Adjacent-channel regrowth of a Gaussian band-limited signal

A weakly cubic amplifier widens the spectrum of a band-limited signal to three times its width. For a circular Gaussian signal with a flat spectrum of width B, the power that reaches each neighbouring channel of width B, relative to the power in the main channel, is to leading order

r = (1/3) (P/P_I)²,

where P is the mean input power and P_I is the input third-order intercept, counted per tone.

1. Premises and conventions

(a) The input voltage is x(t) = Re[z(t) exp(jω₀t)], with ω₀ = 2πf₀. The complex envelope z is a stationary, zero-mean, circular Gaussian process. Circular means that E[z(t)z(t′)] = 0 for all t and t′, where E denotes the mean.

(b) The autocorrelation of z is R(τ) = E[z(t+τ)z*(t)], with R(0) = σ². Its spectrum S(f) = ∫R(τ) exp(−j2πfτ) dτ equals σ²/B for |f| < B/2 and zero elsewhere. The frequency f is counted from the carrier.

(c) The amplifier is memoryless, and its output voltage is y = a₁x + a₂x² + a₃x³, with real coefficients and nonzero a₁ and a₃. This polynomial is taken to hold for all amplitudes of the signal.

(d) The carrier satisfies f₀ > 5B/2.

(e) Input and output powers refer to the same resistance R₀. The main channel is |f| < B/2. The adjacent channels are B/2 < f < 3B/2 and −3B/2 < f < −B/2, without guard bands.

Circularity makes the mean square of x equal to σ²/2. The mean input power is therefore P = σ²/(2R₀).

2. The output near the carrier

Write Z = z exp(jω₀t), so that x = (Z + Z*)/2. Squaring and cubing give

x² = |z|²/2 + (1/2) Re[Z²],
x³ = (3/4) Re[|z|² Z] + (1/4) Re[Z³].

Since z occupies |f| ≤ B/2, each product of two envelope factors occupies at most |f| ≤ B, and each product of three occupies at most |f| ≤ 3B/2. The terms of x² thus lie between 0 and B and within B of 2f₀. The term in Z³ lies within 3B/2 of 3f₀. The condition f₀ > 5B/2 keeps all of them outside the band f₀ ± 3B/2, which holds the main channel and both adjacent channels.

In that band the output is Re[w exp(jω₀t)], with the envelope

w = a₁z + (3/4) a₃ |z|² z.   (1)

The coefficient a₂ has dropped out.

3. The intercept in terms of the coefficients

Apply two tones of equal amplitude A, x = A(cos α + cos β), where α and β are the phases of the two tones. The cube contains

3A³ cos²β cos α = (3/2)A³ cos α + (3/2)A³ cos 2β cos α,

and the last term splits into (3/4)A³ cos(2β − α) + (3/4)A³ cos(2β + α). The third-order product at 2β − α therefore has amplitude (3/4)|a₃|A³. The linear output has amplitude |a₁|A per tone.

The intercept is the input power per tone at which these two extrapolated amplitudes are equal. Calling the corresponding amplitude A_I, we have

|a₁|A_I = (3/4)|a₃|A_I³, so A_I² = 4|a₁|/(3|a₃|) and P_I = A_I²/(2R₀).   (2)

Let s = +1 if a₃/a₁ is positive (expansion) and s = −1 if it is negative (compression). Then (3/4)a₃/a₁ = s/A_I², and equation (1) becomes

w = a₁ [z + (s/A_I²) |z|² z].   (3)

The natural measure of drive is

p = P/P_I = σ²/A_I².   (4)

The resistance cancels because both powers refer to the same R₀.

4. Separating the distortion from the scaled signal

Part of |z|²z is a copy of z. It changes the gain but does not widen the spectrum. To separate it, use the moment theorem for circular Gaussian variables: the mean of a product with equally many unstarred and starred factors is the sum, over all ways of pairing each unstarred factor with a starred one, of the products of the pair means.

Write z₁ = z(t+τ) and z₂ = z(t), so that E[z₁z₂*] = R and E[z₂z₁*] = R*.

First, consider E[|z₁|²z₁z₂*]. The unstarred factors are z₁, z₁ and the starred ones are z₁*, z₂*. There are two pairings, each worth σ²R, hence

E[|z₁|²z₁z₂*] = 2σ²R.   (5)

By the same count, E[z₁|z₂|²z₂*] = 2σ²R.

Second, consider E[|z₁|²z₁ |z₂|²z₂*]. The unstarred factors are z₁, z₁, z₂ and the starred ones are z₁*, z₂*, z₂*. There are six pairings:

• If z₂ is paired with one of the two factors z₂*, the two factors z₁ can be paired with the remaining z₁* and z₂* in two ways. These four pairings are each worth σ⁴R.
• If z₂ is paired with z₁*, the two factors z₁ can be paired with the two factors z₂* in two ways. These two pairings are each worth R²R* = |R|²R.

Therefore

E[|z₁|²z₁ |z₂|²z₂*] = 4σ⁴R + 2|R|²R.   (6)

Now define the distortion process

u = |z|²z − 2σ²z.

Equation (5) gives E[u(t+τ)z*(t)] = 2σ²R − 2σ²R = 0 for every τ, so u is uncorrelated with the signal at all delays. Expanding the product and inserting (5) and (6) gives its autocorrelation:

E[u(t+τ)u*(t)] = (4σ⁴R + 2|R|²R) − 4σ⁴R − 4σ⁴R + 4σ⁴R = 2|R|²R.   (7)

In terms of u, equation (3) reads

w = a₁ [(1 + 2sp) z + (s/A_I²) u].

The cross terms vanish and s² = 1, so the autocorrelation of w is

R_w = a₁² [(1 + 2sp)² R + (2/A_I⁴) |R|²R].   (8)

The first term keeps the shape of the input spectrum. The second produces the regrowth.

5. The spectrum of the distortion

Since S(f) is real and even, R(τ) is real and |R|²R = R³. The transform of a product is the convolution of the transforms, so the spectrum of R³ is S convolved with itself twice.

Measure frequency in channel widths, v = f/B, and let g(v) = 1 for |v| < 1/2 and zero elsewhere. Then S(f) = (σ²/B) g(f/B), and the spectrum of R³ is (σ⁶/B) h(f/B), where h is the convolution of three functions g.

The convolution of two functions g is the triangle 1 − |q| for |q| < 1. The third convolution averages this triangle over a window of unit width:

h(v) = ∫ (1 − |q|) dq, taken from v − 1/2 to v + 1/2 where |q| < 1.

For |v| ≤ 1/2 the whole window lies inside the triangle, and

h(v) = 1 − (1/2)[(1/2 + v)² + (1/2 − v)²] = 3/4 − v².   (9)

For 1/2 ≤ v ≤ 3/2 the triangle ends at q = 1, and

h(v) = ∫ from v − 1/2 to 1 of (1 − q) dq = (1/2)(3/2 − v)².   (10)

The function h is even and vanishes for |v| > 3/2. With 2σ⁶/A_I⁴ = 2p²σ², the output envelope has the spectrum

S_w(f) = (a₁²σ²/B) [(1 + 2sp)² g(f/B) + 2p² h(f/B)].   (11)

6. Channel powers

A common rotation of the phase of z leaves its statistics unchanged and rotates w by the same angle. Hence E[w(t)w(t′)] = 0, and w is circular as well. The power of the real output in a frequency band is therefore the integral of S_w over that band, divided by 2R₀.

The shares of h in the channels follow from (9) and (10):

main channel: 2 ∫ from 0 to 1/2 of (3/4 − v²) dv = 2(3/8 − 1/24) = 2/3,
upper adjacent channel: ∫ from 1/2 to 3/2 of (1/2)(3/2 − v)² dv = 1/6.

The lower adjacent channel also receives 1/6 because h is even, and the three shares add up to 1.

With a₁²σ²/(2R₀) = a₁²P, the channel powers are

P_main = a₁²P [(1 + 2sp)² + (4/3)p²],   (12)
P_adj = a₁²P · 2p² · (1/6) = a₁²P · p²/3.   (13)

The total power provides a check. For a circular Gaussian envelope, q = |z|²/σ² has the probability density exp(−q). By (3), the total output power divided by a₁²P is

∫ from 0 to ∞ of q(1 + spq)² exp(−q) dq = 1 + 4sp + 6p².

The sum P_main + 2P_adj, divided by a₁²P, is (1 + 2sp)² + 2p², which is the same polynomial.

7. The regrowth ratio

Dividing (13) by (12) gives the ratio for the cubic model:

P_adj/P_main = (p²/3) / [(1 + 2sp)² + (4/3)p²].   (14)

Expansion for small p gives

P_adj/P_main = (p²/3) [1 − 4sp + O(p²)].

For a weak nonlinearity, p ≪ 1, the leading term is

r = (1/3) (P/P_I)².   (15)

The first correction raises the ratio for a compressive amplifier (s = −1) and lowers it for an expansive one (s = +1).

The relative drive p is varied in the figure, which compares the full ratio (14) for both signs s with the leading term p²/3. The three curves draw together towards small p. As the drive grows, the compressive curve rises increasingly above the leading term, and the expansive curve falls increasingly below it.

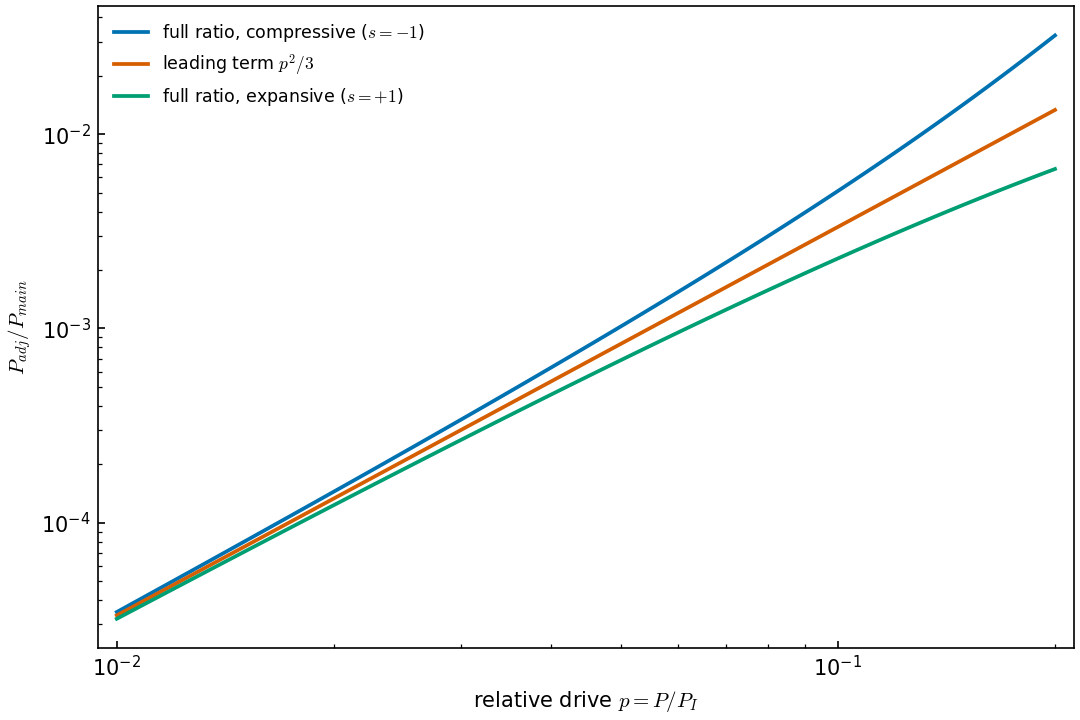

In decibels, with L and L_I the levels of P and P_I in dBm, (15) reads

10 log₁₀ r = 2(L − L_I) − 4.77 dB.

Each decibel of reduced input power thus lowers the relative regrowth by 2 dB. For a prescribed ratio r, the permitted mean input power is P = P_I √(3r).

The distortion is not flat across the adjacent channel. By (10) and (11), its density divided by the density a₁²σ²/B of the linear output is p²(3/2 − v)². This equals p² at the inner edge, p²/4 at the centre and zero at the outer edge. Its average over the channel is p²/3, in agreement with (15).

A two-tone signal of the same total power gives a different ratio. Place the tones symmetrically about the carrier with a spacing between B/3 and B, so that the tones lie in the main channel and each third-order product lies in an adjacent channel. Each tone carries P/2. By (2), one product has (p/2)² times the linear output power of one tone, which is p²/8 of the linear output power of both. The Gaussian signal therefore puts 8/3 times as much relative power into each adjacent channel as the two tones do.

8. Numerical illustration

Consider a 5 MHz multi-user signal at a carrier of 2 GHz, driving a model LDMOS (laterally diffused metal-oxide-semiconductor) amplifier. The combined signal is modelled as a circular Gaussian process with a flat spectrum of width B. The mean input power is P = 100 mW. The amplifier is assumed to be compressive, with an assumed intercept P_I = 10 W per tone and an assumed linear power gain a₁² = 50. The carrier frequency satisfies premise (d).

The relative drive is

p = P/P_I = 0.0100.

Equation (15) gives

r = p²/3 = 3.33 × 10⁻⁵, or -44.77 dB.

The linear output power is a₁²P = 5 W. By (13), each adjacent channel of width 5 MHz receives

P_adj = 0.167 mW.

The distortion density at the inner edge of the adjacent channel, relative to the density of the linear output, is p², or -40.0 dB.

The full ratio (14) with s = −1 shows the effect of the terms dropped in (15). The main-channel power is then 4.80 W, and the ratio is 3.47 × 10⁻⁵, or -44.60 dB. This is 4.1 percent above the leading-order value. For this model amplifier, the leading-order adjacent-channel regrowth is -44.8 dB relative to the main channel.